# What a cut around zero does to an average of 1/D

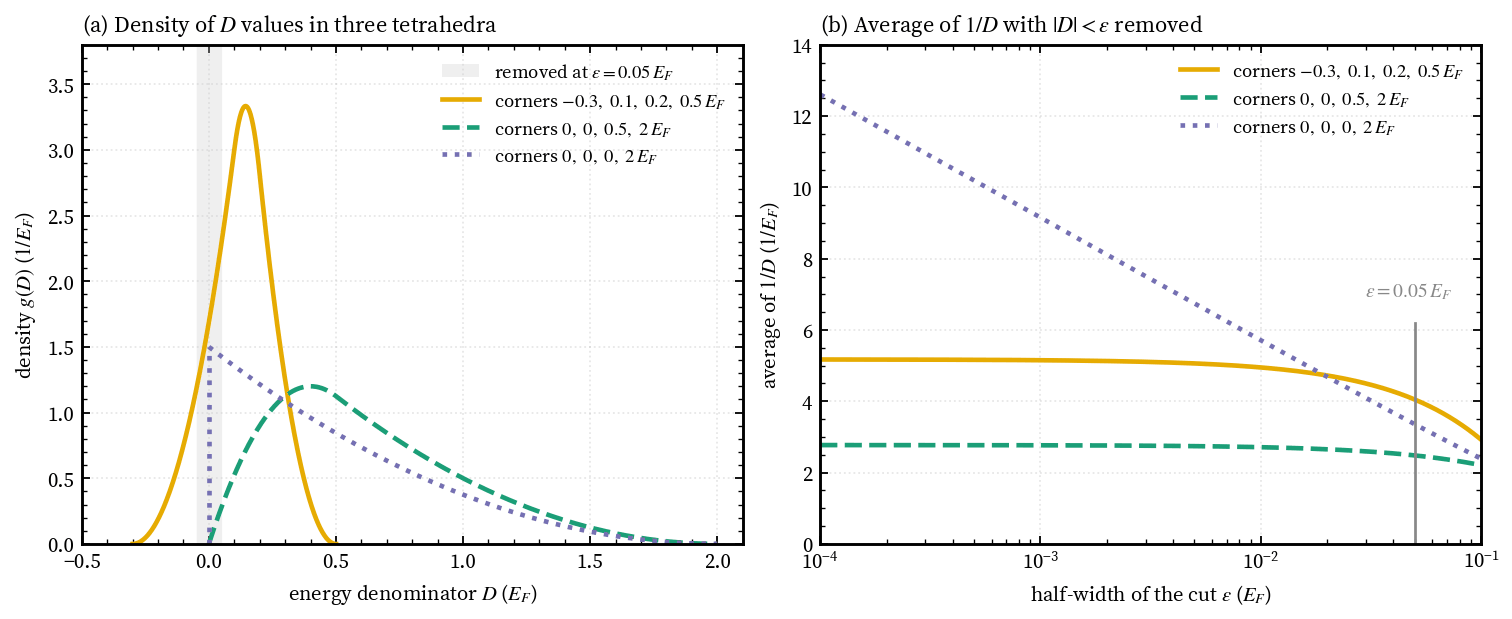

## The two panels

Both panels concern three model tetrahedra in wave-vector space. An energy denominator $D$, as met in response functions, varies linearly inside each and is fixed by its four corner values, in units of the Fermi energy $E_F$.

Panel (a) shows how densely each value of $D$ occurs. The solid yellow curve is a narrow peak from $-0.3$ to $0.5$, crossing $D=0$ at about half its full height. The dashed teal curve starts from zero density at $D=0$, forms a low hump near $0.4$ and fades out at $2$. The dotted violet curve jumps at $D=0$ from nothing to $1.5$, then falls to zero at $2$. A grey band covers $|D|<0.05$.

Panel (b) shows the average of $1/D$ after removing $|D|<\varepsilon$, with $\varepsilon$ on a logarithmic axis from $10^{-4}$ to $10^{-1}$. Towards small $\varepsilon$, yellow levels off near $5.2$ and teal near $2.8$. Dotted violet climbs almost straight from $2.4$ to $12.6$, overtaking yellow near $\varepsilon=0.02$. A grey vertical line marks $\varepsilon=0.05$.

## What the setting controls

At the grey line violet looks harmless: at $3.4$ it lies between teal and yellow. Only following the curves leftwards exposes it: the others flatten, while it keeps climbing. One cut cannot show convergence; $\varepsilon$ has to be varied.

How each curve meets $D=0$ in panel (a) explains the difference. Yellow passes smoothly through, so large contributions of opposite sign nearly cancel. The symmetric cut removes only their imbalance, proportional to $\varepsilon$: about $1.1/E_F$ at the grey line, a fifth of the limit, but 2% for a cut ten times narrower. Teal lies on one side, but its density starts from zero, offsetting the growth of $1/D$.

Violet starts at full height on one side. Each tenfold reduction of $\varepsilon$ adds the height of its jump times $\ln 10$: $1.5\times2.30\approx3.5$, the climb per decade in panel (b). No choice of $\varepsilon$ converges for this tetrahedron alone, because a whole face lies at $D=0$. On a mesh, the neighbour across that face can cancel the divergence if $D$ changes sign there with equal slopes.